## How do I write the matrix of a rotation or rotoreflection about any axis, and read the operation back from a matrix?

I can write down a rotation about $z$, but I need the matrix of a proper or improper rotation about an arbitrary axis. I also need the reverse: given a $3\times3$ symmetry matrix in a tilted frame, how do I tell which operation it is?

My test case is $S_4$ for CH₄, which I model as a regular tetrahedron, and for the Zn site of ZnS, which I model as an ideal zincblende lattice. If an improper rotation is the inversion times a rotation, how can a tetrahedron have $S_4$ without an inversion centre?

## Answer

### Premises and conventions

- Space is real, three-dimensional and Euclidean. Vectors are columns in a right-handed orthonormal basis, $I$ is the unit matrix, $\varepsilon_{123}=+1$, and repeated Cartesian indices are summed.
- Operations are active: they move the points and leave the basis fixed. In a product the right-hand factor acts first.
- An axis is a unit vector $\mathbf n$. A positive angle $\varphi$ turns counterclockwise as seen from the tip of $\mathbf n$, looking toward the origin.
- A point operation is a linear map $M$ that preserves scalar products, so $M^TM=I$.

Taking the determinant of the last condition gives $(\det M)^2=1$. Write $D=\det M$, and call the operation proper for $D=+1$ and improper for $D=-1$. The inversion is $i=-I$, with determinant $(-1)^3=-1$.

### 1. The matrix of a rotation

Split a vector into its parts along and across the axis:

$$\mathbf r_\parallel=(\mathbf n\cdot\mathbf r)\,\mathbf n,\qquad \mathbf r_\perp=\mathbf r-\mathbf r_\parallel .$$

The rotation $C(\mathbf n,\varphi)$ leaves $\mathbf r_\parallel$ fixed and turns $\mathbf r_\perp$ within the plane perpendicular to $\mathbf n$. The vector $\mathbf n\times\mathbf r=\mathbf n\times\mathbf r_\perp$ lies in that plane, has the length of $\mathbf r_\perp$, and is a quarter turn ahead of it. Therefore

$$C\,\mathbf r=\mathbf r_\parallel+\cos\varphi\;\mathbf r_\perp+\sin\varphi\;\mathbf n\times\mathbf r .$$

Define the matrices $P$ and $K$ by $P\mathbf r=\mathbf r_\parallel$ and $K\mathbf r=\mathbf n\times\mathbf r$:

$$P=\mathbf n\mathbf n^T,\qquad K=\begin{pmatrix}0&-n_3&n_2\\ n_3&0&-n_1\\ -n_2&n_1&0\end{pmatrix}.$$

Then

$$C(\mathbf n,\varphi)=P+\cos\varphi\,(I-P)+\sin\varphi\,K. \tag{1}$$

Since $(\mathbf n\times\mathbf r)_j=\varepsilon_{jlk}n_lr_k$, exchanging two indices gives $K_{jk}=-\varepsilon_{jkl}n_l$. In components, (1) reads

$$\boxed{C_{jk}=\cos\varphi\,\delta_{jk}+(1-\cos\varphi)\,n_jn_k-\sin\varphi\,\varepsilon_{jkl}n_l} \tag{2}$$

The identities $\mathbf n\cdot\mathbf n=1$, $\mathbf n\times\mathbf n=0$, $\mathbf n\cdot(\mathbf n\times\mathbf r)=0$ and $\mathbf n\times(\mathbf n\times\mathbf r)=-\mathbf r_\perp$ give

$$P^2=P,\qquad KP=PK=0,\qquad K^2=-(I-P).$$

Multiplying two matrices (1) with the same axis, and using the addition theorems for sine and cosine, yields

$$C(\mathbf n,\varphi)\,C(\mathbf n,\psi)=C(\mathbf n,\varphi+\psi).$$

Because $P$ is symmetric and $K$ antisymmetric, $C(\mathbf n,\varphi)^T=C(\mathbf n,-\varphi)$, so $C^TC=I$. Finally, $\operatorname{tr}P=1$ and $\operatorname{tr}K=0$ give

$$\operatorname{tr}C=1+2\cos\varphi .$$

### 2. Every proper operation is such a rotation

Let $M^TM=I$ and $\det M=1$. From $M-I=M(I-M^T)$, and because transposition preserves a determinant,

$$\det(M-I)=\det(I-M)=(-1)^3\det(M-I).$$

Hence $\det(M-I)=0$, and there is a real unit vector with $M\mathbf n=\mathbf n$.

Choose a unit vector $\mathbf e_1\perp\mathbf n$ and put $\mathbf e_2=\mathbf n\times\mathbf e_1$, so that $(\mathbf e_1,\mathbf e_2,\mathbf n)$ is a right-handed basis. As $M$ preserves scalar products, $M\mathbf e_1$ is a unit vector perpendicular to $\mathbf n$. Thus, for some angle $\varphi$,

$$M\mathbf e_1=\cos\varphi\,\mathbf e_1+\sin\varphi\,\mathbf e_2 .$$

The unit vector $M\mathbf e_2$ is perpendicular to both $\mathbf n$ and $M\mathbf e_1$, which leaves

$$M\mathbf e_2=\pm(-\sin\varphi\,\mathbf e_1+\cos\varphi\,\mathbf e_2).$$

The determinant in this basis is $\pm(\cos^2\varphi+\sin^2\varphi)=\pm1$, so the upper sign holds. Now $M$ and (1) agree on three basis vectors, and therefore $M=C(\mathbf n,\varphi)$. The same determinant shows that $\det C=+1$ for every axis and angle.

### 3. Every improper operation is a rotoreflection

The mirror perpendicular to $\mathbf n$ reverses $\mathbf r_\parallel$ and keeps $\mathbf r_\perp$, so its matrix is $\sigma=I-2P$. Define the rotoreflection as $S(\mathbf n,\varphi)=\sigma\,C(\mathbf n,\varphi)$. Since $PC=CP=P$, the two factors commute, and

$$S(\mathbf n,\varphi)=C-2P=-P+\cos\varphi\,(I-P)+\sin\varphi\,K. \tag{3}$$

In components,

$$\boxed{S_{jk}=\cos\varphi\,\delta_{jk}-(1+\cos\varphi)\,n_jn_k-\sin\varphi\,\varepsilon_{jkl}n_l} \tag{4}$$

The mirror has eigenvalues $1,1,-1$, so $\det S=-1$. The trace of (3) is

$$\operatorname{tr}S=-1+2\cos\varphi .$$

Replacing $\varphi$ by $\varphi+\pi$ in (1) reverses the cosine and sine terms and keeps $P$. An overall minus sign then produces (3):

$$\boxed{S(\mathbf n,\varphi)=-C(\mathbf n,\varphi+\pi)=i\,C(\mathbf n,\varphi+\pi)} \tag{5}$$

Now let $M$ be any orthogonal matrix with $\det M=-1$. Then $-M$ is orthogonal with determinant $+1$, so step 2 gives $-M=C(\mathbf n,\psi)$ for some axis and angle. By (5), $M=S(\mathbf n,\psi-\pi)$. Every improper point operation is therefore a rotoreflection, including the mirror $S(\mathbf n,0)=\sigma$ and the inversion $S(\mathbf n,\pi)=i$.

### 4. Reading the operation from its matrix

Equations (1) and (3) combine into

$$M=D\,P+\cos\varphi\,(I-P)+\sin\varphi\,K. \tag{6}$$

The replacement $(\mathbf n,\varphi)\to(-\mathbf n,-\varphi)$ leaves (6) unchanged, so we may choose $0\le\varphi\le\pi$. The cosine is one-to-one on this interval, and the trace determines the angle:

$$\boxed{\cos\varphi=\frac{\operatorname{tr}M-D}{2}} \tag{7}$$

The antisymmetric part of (6) gives $M-M^T=2\sin\varphi\,K$. For $0<\varphi<\pi$ the axis is therefore

$$\mathbf n=\frac{1}{2\sin\varphi}\begin{pmatrix}M_{32}-M_{23}\\ M_{13}-M_{31}\\ M_{21}-M_{12}\end{pmatrix}. \tag{8}$$

For $\sin\varphi=0$ there are two cases. If $\cos\varphi=D$, then $M=\pm I$ and any axis serves. If $\cos\varphi=-D$, then $M$ is a half turn or a mirror, and (6) gives $P=(I+DM)/2$. Any nonzero column of this $P$ points along the axis.

In the basis $(\mathbf e_1,\mathbf e_2,\mathbf n)$, equation (6) becomes

$$\begin{pmatrix}\cos\varphi&-\sin\varphi&0\\ \sin\varphi&\cos\varphi&0\\ 0&0&D\end{pmatrix}.$$

Two operations with equal determinant and trace have the same $\varphi$ by (7), so each takes this same form in its own right-handed basis. The rotation $Q$ that carries the first basis into the second then satisfies $M_2=QM_1Q^T$. Conversely, such a conjugation preserves determinant and trace. **Two point operations are the same up to a rotation in space if and only if their determinants and traces agree.** This is the sense in which the two numbers fix the type.

With $C_m=C(\mathbf n,2\pi/m)$, $S_m=S(\mathbf n,2\pi/m)$ and $E$ for the identity, the trace formulas give:

| $\varphi$ | $D=+1$ | trace | $D=-1$ | trace |
|---|---|---|---|---|
| $0$ | $E$ | $3$ | $\sigma$ | $1$ |
| $\pi/3$ | $C_6$ | $2$ | $S_6$ | $0$ |
| $\pi/2$ | $C_4$ | $1$ | $S_4$ | $-1$ |
| $2\pi/3$ | $C_3$ | $0$ | $S_3$ | $-2$ |
| $\pi$ | $C_2$ | $-1$ | $i$ | $-3$ |

Both numbers are needed, since $C_2$ and $S_4$ share the trace $-1$. Equal type also need not mean equal class within a given point group, because $Q$ need not belong to that group. In the cyclic group $\{E,S_4,C_2,S_4^3\}$, the elements $S_4$ and $S_4^3=S(-\mathbf n,\pi/2)$ have the same type, but the group is abelian and each element forms its own class.

The angle $\varphi$ runs from $0$ to $\pi$ in the plot of $\operatorname{tr}M=D+2\cos\varphi$, which holds for any axis. Each curve falls monotonically, so the trace fixes the angle once $D$ is known, but every trace between $-1$ and $1$ occurs on both curves. The horizontal line at $-1$ meets the rotoreflections at $\varphi=\pi/2$, which is $S_4$, and the rotations at $\varphi=\pi$, which is $C_2$.

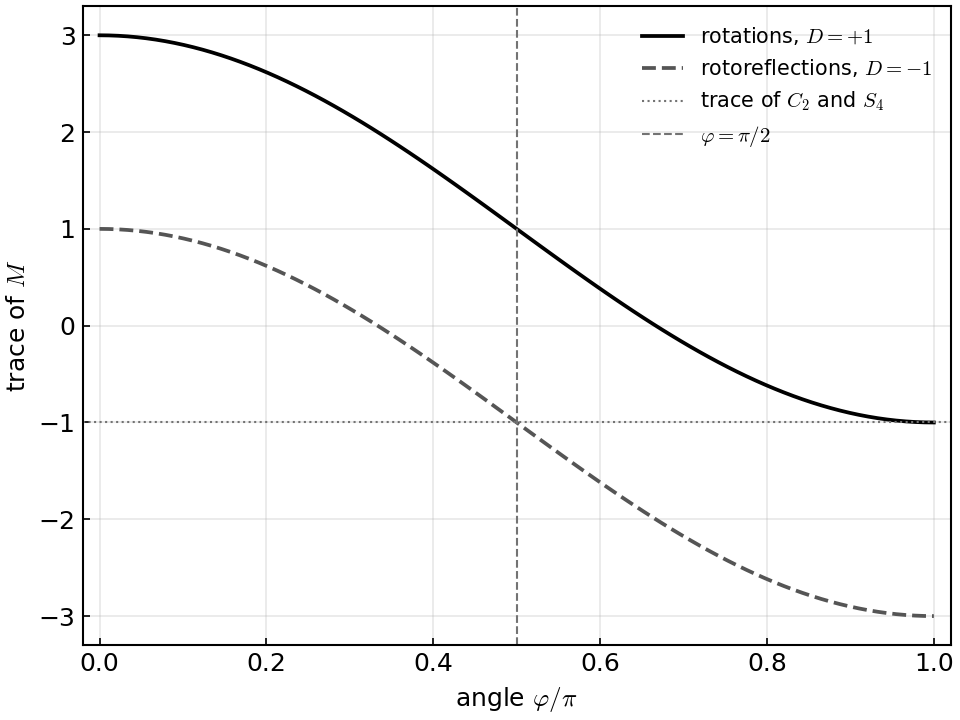

### 5. The operation $S_4$ in your two models

Put the central atom, C or Zn, at the origin and its four neighbours at $d\,\mathbf u_1,\dots,d\,\mathbf u_4$, where $d$ is the bond length and

$$\mathbf u_1=\frac{(1,1,1)}{\sqrt3},\quad \mathbf u_2=\frac{(-1,1,-1)}{\sqrt3},\quad \mathbf u_3=\frac{(-1,-1,1)}{\sqrt3},\quad \mathbf u_4=\frac{(1,-1,-1)}{\sqrt3}.$$

For $\mathbf n=(0,0,1)$ and $\varphi=\pi/2$, equation (4) gives

$$S_4:\ (x,y,z)\mapsto(-y,\,x,\,-z).$$

This permutes the bonds in the cycle $1\to2\to3\to4\to1$, so it is a symmetry of the model molecule.

Define the zincblende lattice, with cube edge $a$, by Zn sites at $\tfrac a2(l_1,l_2,l_3)$ for integers with an even sum, and sulfur sites displaced from them by $\mathbf t=\tfrac a4(1,1,1)$. The four nearest neighbours of the origin then lie along the $\mathbf u_k$, with $d=\sqrt3\,a/4$. The map sends $(l_1,l_2,l_3)$ to $(-l_2,l_1,-l_3)$, whose sum is again even. It sends $\mathbf t$ to $\mathbf t+\tfrac a2(-1,0,-1)$, which differs from $\mathbf t$ by a Zn lattice vector. Both sublattices are therefore mapped onto themselves.

By (5), $S_4=i\,C(\mathbf n,3\pi/2)=i\,C_4^3$. The product of the three components is positive for every $\mathbf u_k$ and negative for every $-\mathbf u_k$, so $i$ takes the tetrahedron into a different, inverted one. The rotation $C_4^3=-S_4$ does the same. Each factor exchanges the two tetrahedra, so their product is a symmetry although neither factor is.

### 6. Numerical illustration in a tilted frame

Take new axes along $(1,1,-2)$, $(-1,1,0)$ and $(1,1,1)$, so that bond 1 lies along the third axis. The bond directions become

$$\mathbf u_1'=(0,0,1),\qquad \mathbf u_{2,4}'=\left(\tfrac{\sqrt2}{3},\,\pm\sqrt{\tfrac23},\,-\tfrac13\right),\qquad \mathbf u_3'=\left(-\tfrac{2\sqrt2}{3},\,0,\,-\tfrac13\right).$$

We build the matrix from the cycle of the atoms and then identify it. Let $U$ have the columns $\mathbf u_1',\mathbf u_2',\mathbf u_3'$ and $V$ the columns $\mathbf u_2',\mathbf u_3',\mathbf u_4'$. The cycle requires $MU=V$, so

$$M=VU^{-1}=\begin{pmatrix}-0.667&-0.577&0.471\\ 0.577&0&0.816\\ 0.471&-0.816&-0.333\end{pmatrix}.$$

Any two different bond directions have the scalar product $-1/3$, so $U^TU=V^TV$ and $M$ is orthogonal. The four directions sum to zero, so $M$ also sends $\mathbf u_4'$ to $\mathbf u_1'$.

The determinant is $-1.000$ and the trace is $-1.000$. Equation (7) gives $\varphi=90.0^\circ$, which identifies an $S_4$. Equation (8) gives its axis,

$$\mathbf n=(-0.816,\ 0,\ 0.577).$$

This is the original $z$ axis expressed in the new frame. It bisects bonds 1 and 3, making an angle $\vartheta=54.7^\circ$ with each.

The bond length cancels in $VU^{-1}$, so the same matrix serves the molecule and the crystal. It turns neighbour 1 through a quarter turn on a circle of radius $d\sin\vartheta$ and takes its height along the axis from $+d\cos\vartheta$ to $-d\cos\vartheta$. For the CH₄ model, with an assumed bond length of 1.1 Å, the radius is 0.898 Å and the heights are ±0.635 Å. For the ZnS model, with an assumed cube edge of 5.4 Å, the bond length is 2.34 Å, the radius is 1.91 Å and the heights are ±1.35 Å, equal to $\pm a/4$.